# Interface states in the subthreshold swing: comments on the formula and on its use

**1. On the statement.** For an n-channel MOSFET in weak inversion,

$$S=\frac{kT}{q}\ln 10\left[1+\frac{C_d+C_{it}}{C_{ox}}\right],\qquad C_{it}=q^2D_{it},\qquad \Delta D_{it}=\frac{C_{ox}\,\Delta S}{q\,kT\ln 10}.$$

Here $S=dV_G/d\log_{10}I_D$, $q>0$ is the elementary charge, and all charges and capacitances are per unit area. $D_{it}$ counts interface states per area and energy. The p-type body has acceptor density $N_A$; body and source are grounded. The surface potential $\psi_s$ is zero at flat band and positive when the bands bend down.

**2. On the units of $D_{it}$.** The product $q^2D_{it}$ is a capacitance per area if $D_{it}$ is per joule. One electronvolt is $q$ times one volt, so for $D_{it}$ per electronvolt one factor $q$ cancels numerically: the number of coulombs in $q$ times the number of states per cm² and eV gives $C_{it}$ in farads per cm².

**3. On replacing current by electron density.** Let $N$ be the number of channel electrons per area and $\mu$ their mobility. With the electron quasi-Fermi energy $E_{Fn}$, the current magnitude is $I_D=W\mu N\,|dE_{Fn}/dx|$. In a uniform channel of width $W$ and length $L$ with $V_D\ll kT/q$ this becomes

$$I_D=\frac{W}{L}\,\mu N\,qV_D .$$

If $\mu$ does not depend on $V_G$, then $d\ln I_D=d\ln N$ at fixed $V_D$. The small drain bias also lets one Fermi level $E_F$ describe both electrons and traps.

## Route A: charge balance along the gate sweep

**4. On dividing the gate voltage.** Gauss's law at the interface gives

$$V_G=\Phi_{ms}+\psi_s-\frac{Q_f+Q_{it}+Q_B}{C_{ox}},$$

where $\Phi_{ms}$ is the work-function difference in volts, $Q_f$ a fixed charge at the interface, $Q_{it}$ the trap charge and $Q_B$ the depletion charge. The electron charge $-qN$ is left out, on the premise that its differential capacitance $q^2N/kT$ is small against $C_{ox}+C_d+C_{it}$. For uniform doping and an abrupt depletion edge,

$$Q_B=-\sqrt{2q\varepsilon_sN_A\psi_s},\qquad C_d=-\frac{dQ_B}{d\psi_s}=\sqrt{\frac{q\varepsilon_sN_A}{2\psi_s}} .$$

**5. On why donors and acceptors count alike.** Let $f$ be the probability that a trap holds its electron. An acceptor-like trap carries $-qf$, a donor-like trap $q(1-f)$. The two differ by a constant $q$, which shifts $V_G$ and drops out of the derivative. Measure the trap energy $E$ from the intrinsic level at the surface, and write

$$\eta=E_F-E_{i,s}=q(\psi_s-\varphi_F),\qquad \varphi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

Each trap has one charge transition, with any degeneracy factor absorbed into $E$, so $f=1/[1+e^{(E-\eta)/kT}]$.

**6. On the step from $D_{it}$ to $C_{it}$.** The trap charge is $Q_{it}=Q_0-q\int D_{it}(E)f\,dE$ with constant $Q_0$. Since $d\eta=q\,d\psi_s$ and $\partial f/\partial\eta=-\partial f/\partial E$,

$$C_{it}=-\frac{dQ_{it}}{d\psi_s}=q^2\int D_{it}(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

The kernel has unit area because $f$ falls from 1 to 0. If $D_{it}$ is constant across the kernel, $C_{it}=q^2D_{it}(\eta)$. One factor $q$ converts potential to energy, the other converts trap number to charge.

**7. On the swing.** Differentiating the voltage balance gives

$$\frac{dV_G}{d\psi_s}=1+\frac{C_d+C_{it}}{C_{ox}}\equiv n .$$

For nondegenerate electrons in a sheet at the interface, $N\propto e^{q\psi_s/kT}$, hence $d\ln N=(q/kT)\,d\psi_s$. Therefore

$$S=\ln 10\,\frac{dV_G}{d\ln N}=\frac{kT}{q}\ln 10\;n .$$

**8. On the subtraction.** Write the swing before and after stress at the same $\psi_s$. If stress leaves $C_{ox}$ and $N_A$ unchanged, $C_d$ is the same in both and cancels:

$$\Delta S=\frac{kT}{q}\ln10\;\frac{q^2\Delta D_{it}}{C_{ox}} .$$

Solving for $\Delta D_{it}$ gives the extraction formula. The relation is linear, so $\Delta S$ need not be small. With unchanged mobility, equal $\psi_s$ means equal $I_D$. Equal $V_G$ does not ensure it, because added trap charge shifts the voltage balance.

## Route B: the image charge of one added electron

**9. On a route without a voltage balance.** Hold $N$ fixed and let depletion charge, traps and gate charge $Q_G$ come to equilibrium. Let $F$ be the free energy per area, with exchange with the grounded reservoir included and the ideal-gas part of the channel electrons left out. The potential $\Phi=F-V_GQ_G$ obeys, at constant temperature,

$$d\Phi=-Q_G\,dV_G+w\,dN,$$

where $w$ is the reversible work to bring one electron from the reservoir to the interface. Equality of the mixed second derivatives gives

$$\left(\frac{\partial w}{\partial V_G}\right)_N=-\left(\frac{\partial Q_G}{\partial N}\right)_{V_G}.$$

**10. On where the exponential comes from.** Dilute channel electrons contribute the chemical potential $kT\ln(N/N_*)$, with $N_*$ independent of $V_G$. Equilibrium with the reservoir requires $w+kT\ln(N/N_*)=0$. Taking $w$ in the limit of small $N$,

$$\frac{d\ln N}{dV_G}=-\frac{1}{kT}\frac{\partial w}{\partial V_G}=\frac{q}{kT}\,g,\qquad g=\frac1q\left(\frac{\partial Q_G}{\partial N}\right)_{V_G}.$$

So $g$ is the fraction of an added electron's image charge that sits on the gate, and $S=(kT/q)\ln10/g$.

**11. On who shares the image charge.** Add $\delta N$ electrons per area at fixed $V_G$. The interface potential changes by $\delta\psi_s<0$, and three positive charges appear:

- the gate receives $-C_{ox}\,\delta\psi_s$;
- the depletion edge, at depth $W_d$, moves inward and supplies $-(\varepsilon_s/W_d)\,\delta\psi_s$, which identifies $C_d=\varepsilon_s/W_d$;
- the traps release electrons and supply $-C_{it}\,\delta\psi_s$.

Neutrality requires their sum to be $q\,\delta N$, so

$$g=\frac{C_{ox}}{C_{ox}+C_d+C_{it}} .$$

**12. On the trap response as a fluctuation.** An independent trap holds 0 or 1 electron, so its occupation has variance $f(1-f)$. In the grand canonical ensemble the mean changes with $\eta$ as the variance divided by $kT$. Summing over traps,

$$C_{it}=\frac{q^2}{kT}\int D_{it}\,f(1-f)\,dE .$$

From $df=-f(1-f)\,dE/kT$, the integral for constant $D_{it}$ is $D_{it}\,kT\int_0^1df=D_{it}\,kT$. Again $C_{it}=q^2D_{it}$.

**13. On closing the second route.** Insertion gives

$$S=\frac{kT}{q}\ln10\;\frac{C_{ox}+C_d+q^2D_{it}}{C_{ox}},$$

which is the stated swing. At fixed $C_d$ and $C_{ox}$, added traps raise $1/g$ by $q^2\Delta D_{it}/C_{ox}$, and the extraction formula follows. In this picture traps degrade the swing by taking image charge away from the gate.

## What each route assumes

**14. On the shared premises.** Both routes use one-dimensional electrostatics, a laterally uniform channel, small $V_D$, gate-independent mobility, dilute nondegenerate electrons in a sheet at the interface, and $D_{it}$ constant across the thermal kernel. The subtraction adds equal $\psi_s$, unchanged $C_{ox}$ and unchanged doping.

**15. On the premises that differ.**

| | Route A | Route B |
|---|---|---|
| Starting point | Gauss's law and a voltage balance | a thermodynamic potential and its mixed derivatives |
| Depletion layer | explicit $Q_B(\psi_s)$ | displacement of the depletion edge |
| Traps | equilibrium filling, differentiated | variance of independent occupations |
| Offsets | $\Phi_{ms}$, $Q_f$, $Q_0$ constant in $V_G$ | the same constancy, contained in the state function |
| Time | voltage balance also holds for lagging traps, with their actual charge | reversible exchange with every trap |

The last line matters when traps lag the sweep: the balance of route A can then be kept with a different $Q_{it}$, whereas the equilibrium potential of route B no longer describes the traps.

## Using the formula on a stressed Si transistor

**16. On the numbers.** A Si nMOS transistor at 300 K has a swing of 80 mV per decade before hot-carrier stress and 95 mV per decade after it. The model oxide has an assumed relative permittivity of 3.9 and an assumed thickness of 5 nm. Then $(kT/q)\ln10$ is 59.5 mV, and $C_{ox}/q^2$ is 4.31 × 10¹² cm⁻² eV⁻¹. The extraction gives

$\Delta D_{it}=$ 1.09 × 10¹² cm⁻² eV⁻¹.

In the language of route B, the gate's share of the image charge falls from 0.744 to 0.627. The density is the model's: at given $\Delta S$ it scales with the assumed $C_{ox}$.

**17. On the energy that is probed.** Weak inversion is taken as $\varphi_F<\psi_s<2\varphi_F$, so $\eta$ runs from 0 to $q\varphi_F$. With an assumed doping of 3 × 10¹⁷ cm⁻³ and an assumed intrinsic density of 10¹⁰ cm⁻³, the upper end is 0.445 eV above the intrinsic level. Take that level at midgap and the gap as 1.12 eV (compiled value, Wing 2021). The upper end then still lies 0.115 eV below the conduction-band edge. The swing therefore samples the part of the upper half of the gap next to midgap, without reaching the band edge.

**18. On the energy resolution.** The kernel $f(1-f)/kT$ has half its maximum where $f(1-f)=1/8$, that is at $|E-\eta|=kT\ln(3+2\sqrt2)$. Its full width is 91.1 meV. For a density that is quadratic in energy, the odd term cancels and the second moment $\pi^2(kT)^2/3$ gives

$$\overline{D}_{it}=D_{it}(\eta)+\frac{\pi^2}{6}(kT)^2D_{it}''(\eta).$$

A sloping density thus yields its value at $\eta$; curvature adds the second term.

**19. On the finite depth of the electrons.** Drop the sheet premise and let the electrons occupy the depletion potential $\psi(x)=\psi_s(1-x/W_d)^2$, where $x$ is now depth. Since $W_d\propto\sqrt{\psi_s}$, $\partial\psi(x)/\partial\psi_s=1-x/W_d$. Averaging over the electrons,

$$\frac{d\ln N}{d\psi_s}=\frac{q}{kT}\left(1-\frac{\langle x\rangle}{W_d}\right).$$

With the surface field $2\psi_s/W_d$ taken as constant over the electron layer, $\langle x\rangle=kTW_d/(2q\psi_s)$, and

$$S=\frac{kT}{q}\ln10\;\frac{n}{\kappa},\qquad \kappa=1-\frac{kT}{2q\psi_s}.$$

The extracted $\Delta D_{it}$ is multiplied by $\kappa$. At $\psi_s=3\varphi_F/2$, $\kappa$ is 0.9806; averaging over the full parabolic potential gives 0.9798.

**20. On why a difference is safer than one swing.** A single swing gives $D_{it}=[C_{ox}(n-1)-C_d]/q^2$, a difference of two capacitances. With a relative permittivity of 11.7 for Si (compiled value, Ioffe Institute) and $\psi_s=3\varphi_F/2$, the unstressed model device has 2.77 × 10¹¹ cm⁻² eV⁻¹. Replacing $n=qS/(kT\ln10)$ by $\kappa$ times that value changes the result to 1.65 × 10¹¹ cm⁻² eV⁻¹. The correction lowers the single-swing density by 40 %, but the stress-induced difference by 1.9 %.

**21. On traps that follow the sweep.** Let $\psi_s$ rise by $rt$ from equilibrium at $t=0$, and let the added trapped electrons $\nu$ relax with one time constant $\tau$ towards $qD_{it}rt$. Then

$$\tau\frac{d\nu}{dt}+\nu=qD_{it}rt,\qquad \nu=qD_{it}r\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The capacitance seen during the sweep is

$$\frac{q}{r}\frac{d\nu}{dt}=q^2D_{it}\left(1-e^{-t/\tau}\right).$$

It vanishes for $t\ll\tau$ and reaches $q^2D_{it}$ for $t\gg\tau$. At $t=\tau$ the extraction returns a fraction 0.632 of the density.

**22. On damage in one part of the channel.** Suppose stress adds traps in one section, and both sections are long enough for one-dimensional electrostatics. Comment 3 then gives $1/I_D\propto\sum_j\ell_j/N_j$ for section lengths $\ell_j$ and equal mobility. With slope factor $n_1$ in the undamaged section and $n_d$ in the damaged one, the logarithmic derivative is

$$\frac{1}{n_{app}}=\frac{1-p}{n_1}+\frac{p}{n_d},$$

where $p$ is the damaged section's share of the channel resistance and $n_{app}$ the slope factor measured after stress. For an assumed share of 0.5, the swing after stress requires a local increase of 2.67 × 10¹² cm⁻² eV⁻¹. The uniform formula gave 1.09 × 10¹² cm⁻² eV⁻¹. Since $1/n_d>0$, the share must exceed $1-S_1/S_2$, here 0.158, with $S_1$ and $S_2$ the swings before and after stress. Below this share no trap density in the damaged section produces the measured swing. The uniform formula thus returns an equivalent density: the one that, spread over the whole channel, would give the same change of swing.

The local increase of $D_{it}$ in the damaged section is varied in the plot, which shows the resulting swing for three fixed resistance shares $p$, with the swing before stress held at 80 mV per decade and the model oxide unchanged. The straight line for $p=1$ is the uniform formula; for $p=$ 0.5 the curve bends over and meets the measured swing at a larger density. For the smallest share, which lies below the limit $1-S_1/S_2$, the curve stays under the measured swing.

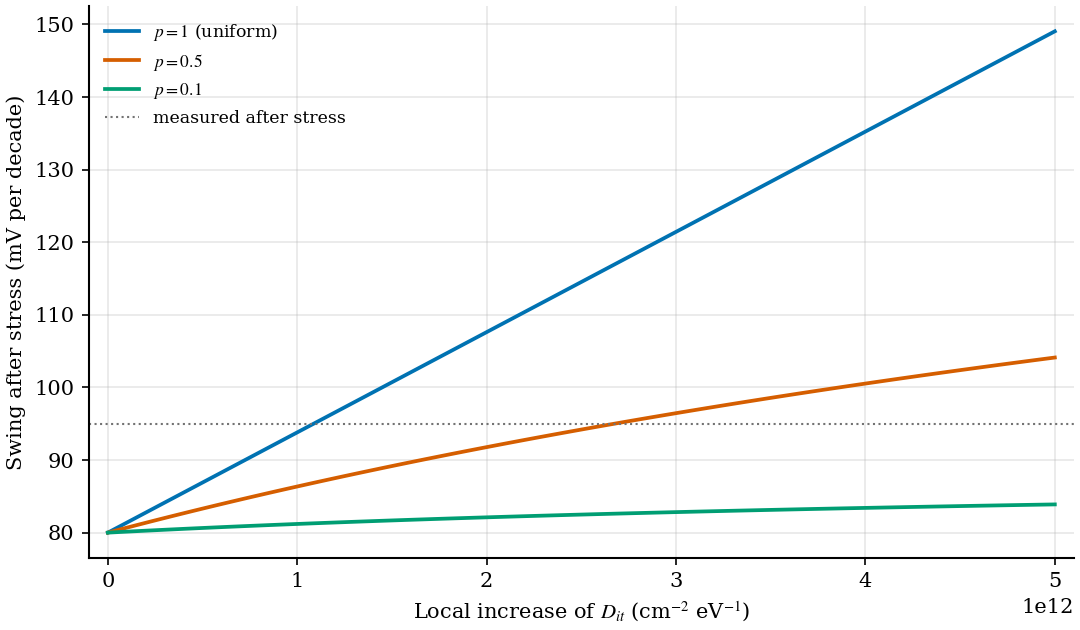

